## Forming-time spread and area scaling in the column percolation model

### Model and dimensionless groups

A square memory capacitor of side $L$ and oxide thickness $d$ is divided into cubic cells of edge $\ell$. It has $N=(L/\ell)^2$ columns of $n=d/\ell$ cells. Under constant stress, each cell is defective by time $t$ with probability

$$p(t)=(t/t_0)^a,\qquad 0\le t\le t_0,\quad a>0 .$$

Cells are independent and defects persist. Forming occurs when the first column becomes entirely defective. The parameters $t_0$, $a$ and $\ell$ stay fixed when the dimensions of the capacitor change. In scaling formulas, $n$ and $N$ are treated as continuous.

The formed fraction $F$ can depend on $t,t_0,d,L,\ell,a$ only through $t/t_0$, $d/\ell$, $L/\ell$ and $a$. The model reduces these further. A column is complete with probability $q=p^n=(t/t_0)^\beta$, where $\beta=na$, so

$$F(t)=1-(1-q)^N .$$

Thickness and kinetic exponent therefore enter through $\beta$ alone, and $t_0$ sets the time scale.

### Early and late times

Let $y=-\ln(1-F)=-N\ln(1-q)$. For $q\ll1$, $y=Nq(1+q/2+\cdots)$, which gives the Weibull law

$$F\simeq1-\exp[-N(t/t_0)^\beta].$$

Its slope on a Weibull plot follows from the full distribution:

$$\frac{d\ln y}{d\ln t}=\frac{\beta q}{-(1-q)\ln(1-q)}
=\beta\left(1+\frac q2+\cdots\right).$$

Inverting the full distribution gives the time at which a fraction $F$ has formed,

$$t_F=t_0\left(1-e^{-y/N}\right)^{1/\beta}.$$

Its two limits are

$$t_F=t_0\left(\frac yN\right)^{1/\beta}\left[1-\frac{y}{2N\beta}+\cdots\right],\quad y\ll N,\ y\ll N\beta,$$

$$t_F=t_0\left[1-\frac{e^{-y/N}}{\beta}+\cdots\right],\quad y\gg N,\ e^{-y/N}\ll\beta.$$

The leading forms meet at $y=N$, where the surviving fraction is $e^{-N}$.

### Characteristic time and area

Define $t_{63}$ by $F=1-1/e$, or $y=1$. For $N\gg1$ and $N\beta\gg1$,

$$t_{63}=t_0N^{-1/\beta}\left[1-\frac1{2N\beta}+\cdots\right].$$

The area exponent is

$$-\frac{\partial\ln t_{63}}{\partial\ln N}
=\frac1\beta\,\frac{1/N}{e^{1/N}-1}
=\frac1\beta\left(1-\frac1{2N}+\cdots\right).$$

Thus $t_{63}\propto L^{-2/\beta}$ at large area, and the dependence strengthens as the film thins. At the opposite limit, $N=1$, the distribution is the power law $F=(t/t_0)^\beta$ and $t_{63}=t_0(1-1/e)^{1/\beta}$.

### Spread

At a column's forming time, $q$ is uniformly distributed on $[0,1]$. The device value $Q$ is the minimum of $N$ such variables, with density $N(1-Q)^{N-1}$. Hence

$$\langle Q^s\rangle=\prod_{k=1}^{N}\frac{k}{k+s}.$$

The second derivative of $\ln\langle Q^s\rangle$ at $s=0$ is the variance of $\ln Q$. Since $\ln(t/t_0)=(\ln Q)/\beta$,

$$\sigma_{\ln t}=\frac1\beta\left(\sum_{k=1}^{N}\frac1{k^2}\right)^{1/2}
=\frac{\pi}{\sqrt6\,\beta}\left[1-\frac{3}{\pi^2N}+\cdots\right].$$

The last form uses $\sum_{k>N}k^{-2}=1/N+O(N^{-2})$. For one column, $\sigma_{\ln t}=1/\beta$. The logarithmic spread therefore varies as $1/d$ at fixed area.

### Crossovers in the parameters

For large $N$, define

$$\Lambda=\frac{\ln N}{\beta}=\frac{2\ell}{ad}\ln\frac L\ell,\qquad t_{63}\simeq t_0e^{-\Lambda}.$$

When $\Lambda\ll1$, $t_{63}=t_0(1-\Lambda+\Lambda^2/2-\cdots)$. When $\Lambda\gg1$, $t_{63}$ is exponentially below $t_0$, with the relative correction $-1/(2N\beta)$ derived above. The crossover $\Lambda=1$ gives $t_{63}=t_0/e$.

For the setting, take a model oxide with the dimensions of a 10 nm HfO$_2$ film in a square capacitor of side 100 µm. The assumed parameters are $\ell=$ 1 nm, $a=$ 0.4 and $t_0=$ 1000 s. Each row below varies one parameter and holds the others at these values.

| Parameter | Side with $\Lambda<1$ | Crossover | Value |
|---|---|---|---|
| $d$ | large | $\ell\ln N/a$ | 57.6 nm |
| $a$ | large | $\ell\ln N/d$ | 2.30 |
| $L$ | small | $\ell e^{\beta/2}$ | 7.39 nm |
| $\ell$ | small | $2\ell\ln(L/\ell)=ad$ | 0.149 nm |

The $\ell$ row has one crossover for $\ell\le d$, because $\Lambda$ increases with $\ell$ while $\ell<L/e$, and here $d<L/e$.

### Numbers for the capacitor

The model has $N=$ 1.00 × 10¹⁰, $\beta=$ 4 and $\Lambda=$ 5.76, which places it on the side $\Lambda>1$. The relative finite-$N$ correction to $t_{63}$ is $-1/(2N\beta)=$ −1.25 × 10⁻¹¹.

| $d$ (nm) | $\beta$ | $\sigma_{\ln t}$ | $t_{63}$ (s), side 100 µm | $t_{63}$ (s), side 1 µm |
|---|---|---|---|---|
| 5 | 2 | 0.641 | 0.0100 | 1 |
| 10 | 4 | 0.321 | 3.16 | 31.6 |
| 20 | 8 | 0.160 | 56.2 | 178 |

Reducing the side multiplies $t_{63}$ by 10 at the original thickness and by 100 at half that thickness. Halving the thickness also doubles $\sigma_{\ln t}$. These values belong to the model with its assumed parameters.

The plot below shows $t_{63}$ against thickness for the two sides, with $\ell=$ 1 nm, $a=$ 0.4 and $t_0=$ 1000 s held fixed. The curves draw apart as the film thins, so the effect of area grows. Each crosses $t_0/e$ where $\Lambda=1$, at 57.6 nm for the larger side and 34.5 nm for the smaller.

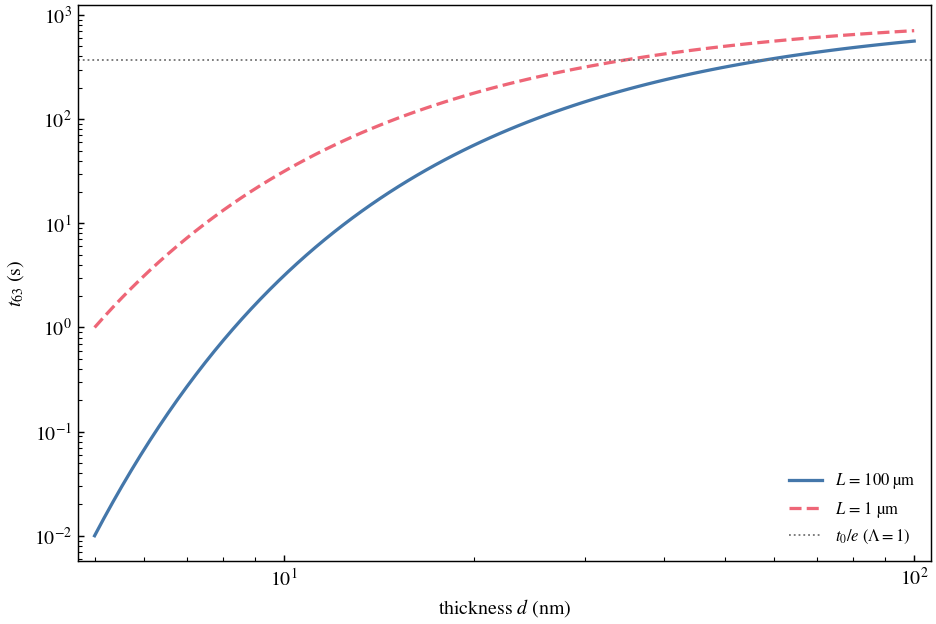

